Student: A degenerate band has several states at each wave vector, and a magnetic field mixes them as the electron goes round its orbit. How can one number, a g-factor, describe that?

Lecturer: We shall derive the quantisation rule and read the number off it. There are four premises.

First, independent electrons of charge −e and free mass m₀ move without scattering in a uniform field B > 0 along axis 3 of a right-handed frame. The component k₃ is conserved, and μ_B = eħ/(2m₀).

Second, the zero-field Hamiltonian is a finite Hermitian matrix H(k), polynomial in k, in a basis independent of k. The field adds a spin term BZ, with Z a constant Hermitian matrix, and replaces k₁ and k₂ by kinetic wave-vector operators in fully symmetrised order. These obey

[K₁, K₂] = −ib, with b = eB/ħ. (1)

Third, a band ε(k) is D-fold degenerate, and separated from all other bands, in a strip round the orbit ε = E. The orbit is a closed convex curve of nonzero curvature, on which the in-plane gradient of ε is nonzero and points outward.

Fourth, we expand in b at fixed orbit and keep the leading order and the first correction.

Student: With K₁ and K₂ not commuting, what is left of an orbit?

Lecturer: It appears at leading order. Represent (1) by K₂ = k₂ and K₁ = −ib d/dk₂, and try

ψ = exp(iF/b)(χ₀ + bχ₁ + …), with dF/dk₂ = k₁(k₂).

Write ∂₁ and ∂₂ for partial derivatives with respect to k₁ and k₂, and a prime for the total derivative along the curve k₁(k₂). Acting on exp(iF/b)χ, the power K₁ⁿ turns χ into

k₁ⁿχ − ib[n k₁ⁿ⁻¹χ′ + ½n(n − 1)k₁ⁿ⁻²k₁′χ]

to first order. Symmetrising it with a coefficient f(k₂) multiplies this by f and adds −½ib n f′k₁ⁿ⁻¹χ. Summing over the terms of H, we find that χ becomes

Hχ − ib[(∂₁H)χ′ + ½(∂₁H)′χ]. (2)

At order zero, (H − E)χ₀ = 0. The curve is therefore the orbit, and χ₀ = Ua. Here the D orthonormal columns of U(k), smooth and single-valued in the strip, satisfy HU = εU, and a is a column of D amplitudes. We label points of the orbit by the time t of the Lorentz equations,

ħ dk₁/dt = −b∂₂ε, ħ dk₂/dt = b∂₁ε. (3)

The motion is anticlockwise in the (k₁, k₂) plane, so ∮k₁dk₂ is the enclosed area S. Since dt = ħ|dk|/(b|∇ε|) and ∂S/∂E = ∮|dk|/|∇ε|, with in-plane gradients, the period is

t₀ = 2πm_c/(eB), where m_c = (ħ²/2π) ∂S/∂E. (4)

Student: But order zero leaves a undetermined.

Lecturer: The next order fixes it. As B/b = ħ/e, it reads

(H − E)χ₁ − i[(∂₁H)χ₀′ + ½(∂₁H)′χ₀] + (ħ/e)Zχ₀ = 0.

Multiplying by U† removes χ₁. Differentiating HU = εU gives, for j = 1, 2,

(∂ⱼH − ∂ⱼε)U = −(H − ε)∂ⱼU, (5)

and hence U†(∂ⱼH)U = ∂ⱼε times the unit matrix. With the spin matrix Y = U†ZU we obtain

(∂₁ε)a′ + Xa = −i(ħ/e)Ya, where X = U†(∂₁H)U′ + ½U†(∂₁H)′U.

Differentiate U†(∂₁H)U = ∂₁ε along the orbit to eliminate (∂₁H)′:

X = ½(∂₁ε)′ + ½[U†(∂₁H)U′ − U′†(∂₁H)U].

Now insert (5) and its adjoint, and use U′†U = −U†U′. In the terms containing H − ε put U′ = ∂₂U + k₁′∂₁U; the parts with k₁′ cancel. What remains is

X = ½(∂₁ε)′ + (∂₁ε)U†U′ − ½C,

C = (∂₁U)†(H − ε)∂₂U − (∂₂U)†(H − ε)∂₁U.

The substitution a = c/√|∂₁ε| removes the first term of X. Multiply the equation by ib and use (3) to change from k₂ to t:

iħ dc/dt = [−ħA·dk/dt + B(M + Y)]c. (6)

Here A = iU†∇U is the Berry matrix and M = ieC/(2ħ) is the orbital matrix. A, M and Y are Hermitian, so the evolution is unitary. One circuit multiplies c by

W = 𝒫 exp{i∮[A·dk − (B/ħ)(M + Y)dt]}, (7)

where 𝒫 puts later factors to the left. Call the eigenvalues of W exp(iλₐ), with a = 1, …, D.

Student: Two of those terms carry a factor B. Why not drop them in a weak field and keep the Berry term?

Lecturer: Because dt is proportional to 1/B. The product B dt depends on the orbit and not on the field, so all three terms are of the same order, and W is independent of B.

Student: Your amplitude still diverges where ∂₁ε = 0.

Lecturer: That happens at the top and bottom of the orbit. Near those points use wave functions of k₁ instead. The exchange (K₁, K₂) → (K₂, −K₁) preserves (1), A·dk and M, so the same equation (6) carries c smoothly through.

The two descriptions are related by a Fourier transform. By the stationary-phase theorem it converts the amplitude 1/√|∂₁ε| into 1/√|∂₂ε| and supplies the scalar factor exp(±iπ/4), with the sign of dk₁/dk₂. At each turning point that slope goes from negative to positive. The function of k₁ is continuous there, so the function of k₂ must gain the factor exp(−iπ/2).

The two turning points give −π, and F/b gains S/b in a circuit. A single-valued ψ thus requires exp(iS/b − iπ)Wc = c. So c is an eigenvector of W, and

ħS(E, k₃)/(eB) + λₐ = 2π(n + ½), n an integer. (8)

This is the non-Abelian quantisation rule. It gives D ladders of levels, each with its own offset.

Student: I could choose other columns for U at every k. Would my levels differ from yours?

Lecturer: Replace U by UG, with G(k) unitary and single-valued. Then Y becomes G†YG. Likewise M becomes G†MG, because (H − ε)U = 0 removes the derivatives of G. The Berry matrix becomes G†AG + iG†∇G, and the extra term is the one needed for G†c to solve the new equation (6). Hence W becomes G†WG, with G taken at the starting point, and its eigenvalues are unchanged. Moving the starting point also conjugates W by a unitary matrix.

Student: That is still D numbers. You promised one.

Lecturer: Add the premises that D = 2 and that the crystal has inversion and time-reversal symmetry. Their product Θ is antiunitary, leaves k fixed, commutes with H(k), reverses Z and has Θ² = −1. By Kramers' theorem a state u of the band is orthogonal to Θu, so take these as the columns of U.

Antiunitarity means ⟨Θu|Θw⟩ = ⟨u|w⟩*. The second diagonal elements of U†∇U and of C are therefore the complex conjugates of the first. Both matrices are anti-Hermitian, so those elements are imaginary and cancel in the trace. The diagonal elements of Y cancel because Θ reverses Z. The exponent in (7) is traceless at every point, so det W = 1 and the offsets are +λ and −λ, with

2 cos λ = tr W.

Compare this with a band that has A = M = 0 and Y = ½gμ_Bσ₃, where the σ's are Pauli matrices. Its offsets are ∓gμ_B Bt₀/(2ħ), which by (4) equal ∓πg m_c/(2m₀). We define the g-factor of the orbit as the value that gives the same two ladders:

λ = πg m_c/(2m₀) modulo 2π. (9)

It belongs to the whole orbit. The ladders determine it up to its sign and to multiples of 4m₀/m_c.

Student: I expected these symmetries to force λ to be 0 or π.

Lecturer: They fix the sum of the two offsets. At fixed E and k₃, put x = ħS/(eB). The values of x at which a level crosses E form two combs, and Poisson's summation formula gives their joint density as

(1/π)[1 + 2 cos λ cos(x − π) + 2 cos 2λ cos 2(x − π) + …].

The fundamental is shifted by 0 or π according to the sign of cos λ, while λ itself sets its amplitude. That two-valued shift does not make λ two-valued.

Student: Then add a mirror plane.

Lecturer: Take one that contains the field direction and maps the orbit onto itself. It reverses the sense of circulation, and it reverses M and Y, which are axial components parallel to the plane. So it maps a solution of (6) onto a solution run backwards, and W has the same eigenvalues as W⁻¹.

For D = 1 this says exp(iλ) = exp(−iλ), which pins λ to 0 or π. For any odd D at least one offset is pinned, since the eigenvalues other than ±1 come in conjugate pairs. For our doublet, the pair ±λ meets the condition whatever λ is.

Student: Show me a doublet with those symmetries in which λ really moves, and in which the ordering matters.

Lecturer: As a stand-in for ZrTe₅ near a Dirac point, take the four-band model

H = Δτ₃ + τ₁P·σ, Pⱼ = ħvⱼkⱼ, Z = ½g₀μ_Bσ₃. (10)

The Pauli matrices τ act on an orbital label and the σ on spin. The form of (10), the half-gap Δ, the velocities v₁, v₂, v₃ and the spin factor g₀, all positive, are assumed. The results are therefore the model's, not the material's. Inversion is τ₃, time reversal is iσ₂ times complex conjugation, and the three mirrors are iτ₃σⱼ.

Since H² = Δ² + P², the upper doublet has ε = √(Δ² + P²). Define R = √(Δ² + P₃²) and take E > R. The orbit is P₁ = ρ cos φ, P₂ = ρ sin φ, with ρ² = E² − R². Equations (3) and (4) give

S = πρ²/(ħ²v₁v₂), m_c = E/(v₁v₂), dφ/dt = eB/m_c.

For U, stack the 2 × 2 block ε + Δ above the block P·σ and divide by √[2ε(ε + Δ)].

Start with the projected spin Σ = U†σ₃U. Using (P·σ)σ₃(P·σ) = 2P₃P·σ − P²σ₃, and writing σ(φ) = σ₁ cos φ + σ₂ sin φ, we find on the orbit

Σ(φ) = σ₃ − ρ[ρσ₃ − P₃σ(φ)]/[E(E + Δ)]. (11)

Adding the squares of its two coefficients gives Σ² = 1 − ρ²/E² = R²/E². Being traceless, Σ has eigenvalues ±R/E. The spin term of (7) is

(B/ħ)Y dt = ηΣ dφ, where η = g₀m_c/(4m₀).

Next comes the Berry term. In U†dU the real scalar parts cancel by normalisation, leaving i(P × dP)·σ/[2E(E + Δ)]. On the orbit (P × dP)·σ = ρ[ρσ₃ − P₃σ(φ)]dφ, so by (11)

A·dk = ½(Σ − σ₃)dφ.

For the orbital term, the other doublet lies at −ε, so H − ε = −2εQ with Q = 1 − UU†. Equation (5) then gives Q∂ⱼU = Q(∂ⱼH)U/(2ε). On inserting this in C, the parts containing UU† are scalars and cancel, so

C = −U†[∂₁H, ∂₂H]U/(2E) = −iħ²v₁v₂Σ/E.

Thus M = eħΣ/(2m_c), and (B/ħ)M dt = ½Σ dφ.

Student: So the orbital term cancels the Σ in the Berry term.

Lecturer: Yes, and (6) becomes

dc/dφ = −i[½σ₃ + ηΣ(φ)]c.

For P₃ ≠ 0 the matrices at different angles do not commute. But Σ(φ) = exp(−iφσ₃/2)Σ(0)exp(iφσ₃/2), so putting c = exp(−iφσ₃/2)w leaves dw/dφ = −iηΣ(0)w, which has constant coefficients. Since exp(−iπσ₃) = −1,

W = −exp[−2πiηΣ(0)].

The eigenvalues of Σ and the definition (9) now give

λ = π + 2πηR/E, g = 2m₀/m_c + g₀R/E. (12)

For g₀ = 0 the Berry and orbital terms together give λ = π at every gap. Raising g₀ breaks none of the model's symmetries and moves λ continuously, even at k₃ = 0. Those symmetries therefore do not pin it.

Student: Could I have found g from the splitting at each point of the orbit?

Lecturer: The eigenvalues of B(M + Y) correspond to a local factor (2m₀/m_c + g₀)R/E, the same all round the orbit. It lacks the Berry term and falls short of (12) by (2m₀/m_c)(1 − R/E). The two agree as the orbit shrinks to a point, and that is how I chose the branch of g in (12).

For P₃ ≠ 0, dropping the ordering fails as well. With our U it averages σ(φ) to zero, and so replaces R/E in (12) by 1 − ρ²/[E(E + Δ)].

Student: I would like a check that does not use your expansion.

Lecturer: Put β = ħ²v₁v₂b and δ = ½g₀μ_B B, so that the operators obey [P₁, P₂] = −iβ. The full Hamiltonian is the sum of τ₁(P₁σ₁ + P₂σ₂) and Δτ₃ + P₃τ₁σ₃ + δσ₃. These two parts anticommute, so their squares commute and add up to the square of the Hamiltonian.

The first square is P₁² + P₂² + βσ₃, an oscillator shifted by its spin, with eigenvalues 2jβ for j = 0, 1, 2, …. In the second part σ₃ commutes with the other two terms, so its square has eigenvalues (R ± δ)². For j ≥ 1, then,

E² = 2jβ + (R ± δ)². (13)

In rule (8), use ħS/(eB) = π(E² − R²)/β and, from (12), λ = π + 2πRδ/β. The offset +λ with n = j and the offset −λ with n = j − 1 give, respectively,

E² = 2jβ + R² − 2Rδ and E² = 2jβ + R² + 2Rδ. (14)

These differ from (13) by δ², which is of second order in B and so beyond the order we kept.

Student: Then put in numbers.

Lecturer: Assume Δ = 10 meV, v₁ = 5 × 10⁵ m/s, v₂ = 4 × 10⁵ m/s, v₃ = 10⁵ m/s and g₀ = 10. Choose the orbit at E = 40 meV and k₃ = 0.3 nm⁻¹. Then P₃ = 19.7 meV, R = 22.1 meV and m_c = 0.0352 m₀.

Equation (12) gives λ = 1.097π and g = 62.4. The Berry and orbital terms contribute 56.9 and the spin term 5.53. The value 51.3, which is 4m₀/m_c − g, describes the same ladders at this energy. The local splitting would have given 37.0, and the unordered exponential 61.3.

The three curves, which show g from (12), the unordered exponential and the local splitting against k₃ at E = 40 meV with the same model parameters, meet only at k₃ = 0.588 nm⁻¹, where the orbit shrinks to a point. As the orbit grows the local splitting falls ever further short, giving 16.7 instead of 59.4 at k₃ = 0. The unordered value lies only slightly below (12) and rejoins it at k₃ = 0, where the matrices at different angles commute.

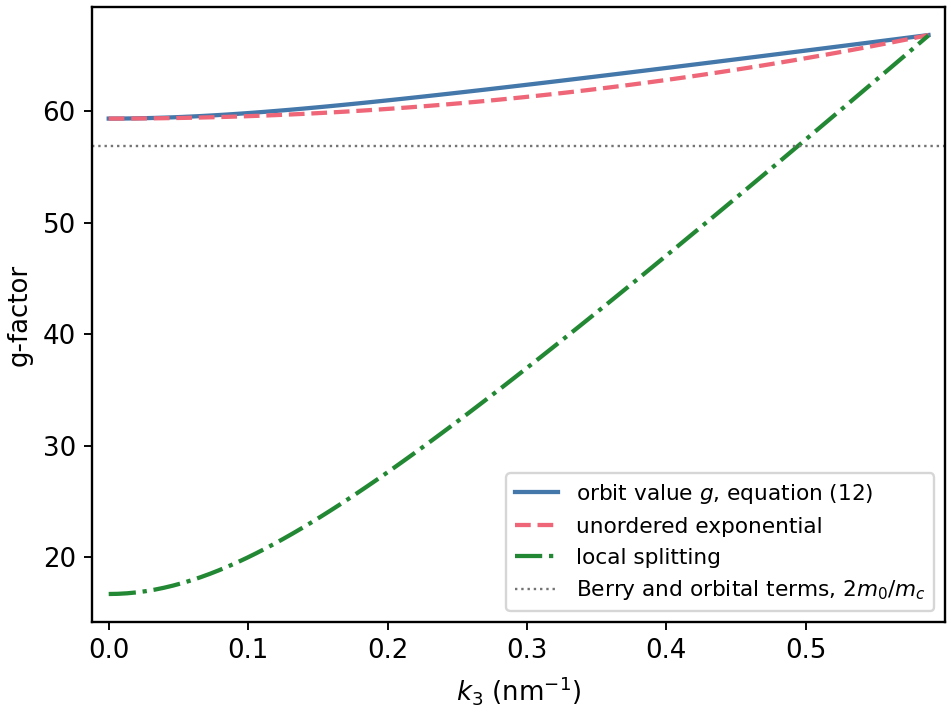

At B = 0.5 T, the pair j = 8 of (14) lies at 39.200 meV and 39.363 meV. The levels (13) lie higher by 2.7 × 10⁻⁴ meV. The pair is split by 0.163 meV, a splitting that would vanish if λ were pinned to π.